Student: A platinum apex sits above a platinum adatom on Pt(111). The tunnelling conductance G goes as the square of the Bardeen element M. Surely the short-range force F then goes as G too?

Lecturer: That depends on the order in M at which the bonding energy starts. If it starts at first order, F goes as √G. If it starts at second order, F goes as G. Four orbitals show both cases in closed form.

Student: Why four? One orbital on the apex and one on the adatom already make a bond and carry a current.

Lecturer: Let us test that pair first. Put both levels at the Fermi energy, E = 0, and join them by a hopping −M with M > 0. Each level also couples to its own metal, which gives it an energy-independent half-width γ. Temperature and bias are zero, and electrons do not interact. The Green function between the two sites at E = 0 is M/(γ² + M²), and each metal's coupling rate, as an energy, is 2γ. With G₀ = 2e²/h, the Landauer formula gives

G/G₀ = 4γ²M²/(γ² + M²)² = sin²(2θ), where tan θ = M/γ.

Student: Where is Bardeen's formula in that?

Lecturer: It is the limit M ≪ γ. An uncoupled level has density of states ρ = 1/(πγ) per spin at its centre. Then G/G₀ → 4M²/γ² = 4π²ρ²M², which is Bardeen's G/G₀ = 4π²ρₛρₜM² with equal densities on surface and tip.

Student: And the levels are degenerate, so each electron gains M. There is your √G, with two orbitals.

Lecturer: Each electron in the bonding combination gains M, but the antibonding combination is partly filled as well. The two combinations are Lorentzians of half-width γ centred at −M and +M. Integrated up to E = 0, their occupations per spin differ by 2θ/π. Let M fall with the gap z as exp(−κz), and let nothing else depend on z. The Hellmann–Feynman theorem, summed over two spins, gives

F_cond = −(4κ/π) M θ.

A negative force is attractive. For M ≪ γ we have θ → M/γ, so F_cond → −4κM²/(πγ). That is proportional to G, although the levels are degenerate.

Student: Then make the levels sharp, with γ ≪ M.

Lecturer: Then θ → π/2 and F_cond → −2κM, as you wanted. But now G/G₀ → 4γ²/M², which falls as M grows. This pair does not give the first-order force and Bardeen's conductance together.

Student: So the square-root law is dead?

Lecturer: It needs a second pair. Keep the broad pair as the conducting one. Add one bonding orbital on each side, odd under a mirror plane that contains the tip axis, while the conducting orbitals are even. No matrix element then connects the two pairs. I assume that the bonding orbitals are uncoupled from the metals, and that their hopping is the same −M(z). Place their levels at −Δ/2 and +Δ/2. The eigenvalues are ±R, with R = √(Δ²/4 + M²), and two electrons of opposite spin fill the lower one.

Student: Their energy relative to M = 0 is then −2(R − Δ/2).

Lecturer: Yes, and minus its derivative with respect to z is F_bond = −2κM²/R. Adding the conducting pair gives the model's full force:

F = −2κM (M/R + 2θ/π).

Student: Now show me the two laws.

Lecturer: For degenerate bonding levels, Δ = 0 and R = M. Each electron has energy −M, and F = −2κM(1 + 2θ/π). When M ≪ γ this becomes

F → −2κM = −κ √(G/G₀) / (π√(ρₛρₜ)).

Per bonding electron the force is −κM = −κ√(G/G₀)/(2π√(ρₛρₜ)). The densities belong to the conducting orbitals.

For Δ ≫ M, each bonding electron has energy −M²/Δ. With M ≪ γ as well,

F → −4κM² [1/Δ + 1/(πγ)] = −κγ² (G/G₀) [1/Δ + 1/(πγ)].

The first term comes from the detuned bond and the second from the conducting pair. Both are proportional to G.

Student: Those are limits. You promised a closed form.

Lecturer: For M < γ, the conductance fixes the angle: θ = ½ arcsin √(G/G₀). Since M = γ tan θ, the degenerate case obeys

F = −2κγ tan θ (1 + 2θ/π)

without expansion in M.

Student: Put numbers on it.

Lecturer: For the decay I take a flat barrier as high as the work function of Pt(111), 5.91 eV (compiled value, Tran 2019), and assume that it serves the apex and every orbital. Then κ = √(2mφ)/ħ = 1.25 Å⁻¹, with m the free-electron mass and φ the barrier height. The other parameters are assumed: M = 0.1 eV at the starting gap, γ = 1 eV, and Δ either 0 or 2 eV. The forces are therefore the model's, not platinum's. Now retract the tip by 2 Å:

Starting gap:
  M = 100 meV
  G/G₀ = 0.0392
  F for Δ = 0: −265 meV/Å
  F for Δ = 2 eV: −40.6 meV/Å

After retraction:
  M = 8.28 meV
  G/G₀ = 2.74 × 10⁻⁴
  F for Δ = 0: −20.7 meV/Å
  F for Δ = 2 eV: −0.280 meV/Å

Student: I can get an exponent from that. I divide the change in ln|F| by the change in ln G.

Lecturer: You find 0.513 for the degenerate bond and 1.003 for the detuned one. The limiting laws give 1/2 and 1.

Student: The first is not 1/2.

Lecturer: The factor 1 + 2θ/π changes with the gap, and so does the ratio of G to Bardeen's value. Divide the full force for Δ = 0 by the square-root law evaluated at the same G. The ratio is 1.0741 at the starting gap and 1.0053 after retraction. For the detuned bond, the full force divided by the linear law is 1.0157 and then 1.0001. Both ratios move towards 1 as M/γ falls.

|F|, the magnitude of the full force, is plotted against G/G₀ on logarithmic axes as M varies below γ, with γ = 1 eV and κ = 1.25 Å⁻¹ held fixed and Δ either 0 or 2 eV. Towards small G each full curve merges with its limiting law, √G for the degenerate bond and G for the detuned one. Towards G₀ both forces rise above these laws.

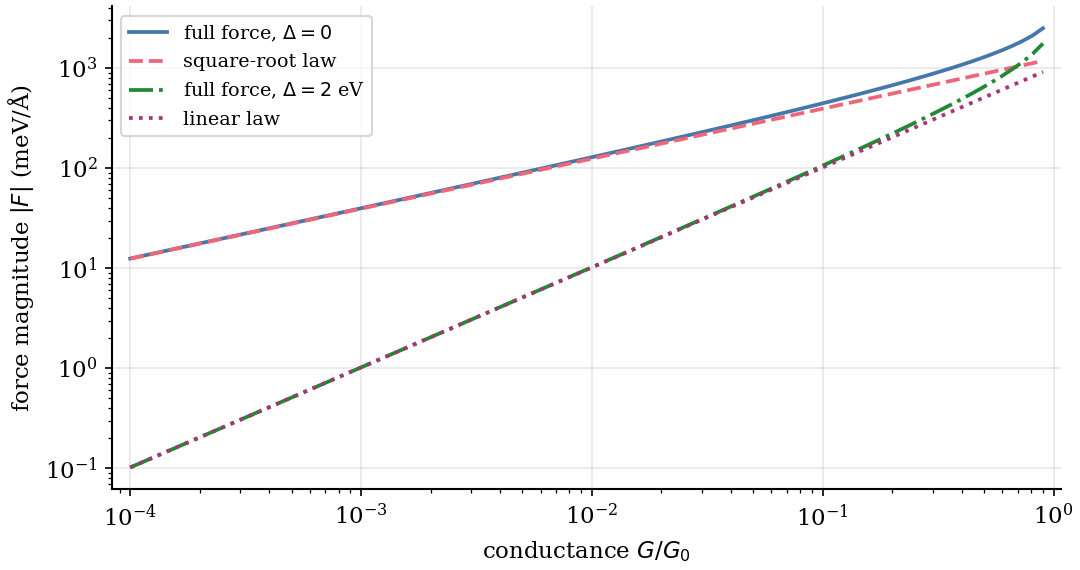

Student: So if I measured an exponent of 1, could I conclude that the bonding levels are detuned?

Lecturer: No. The conducting pair alone gives F proportional to G when M ≪ γ, and its levels are degenerate. Within this model, √G requires a bond between sharp degenerate levels, together with a conductance carried by broad levels whose element decays at the same rate. Detuning the bond by Δ ≫ M, or removing it, leaves a force proportional to G.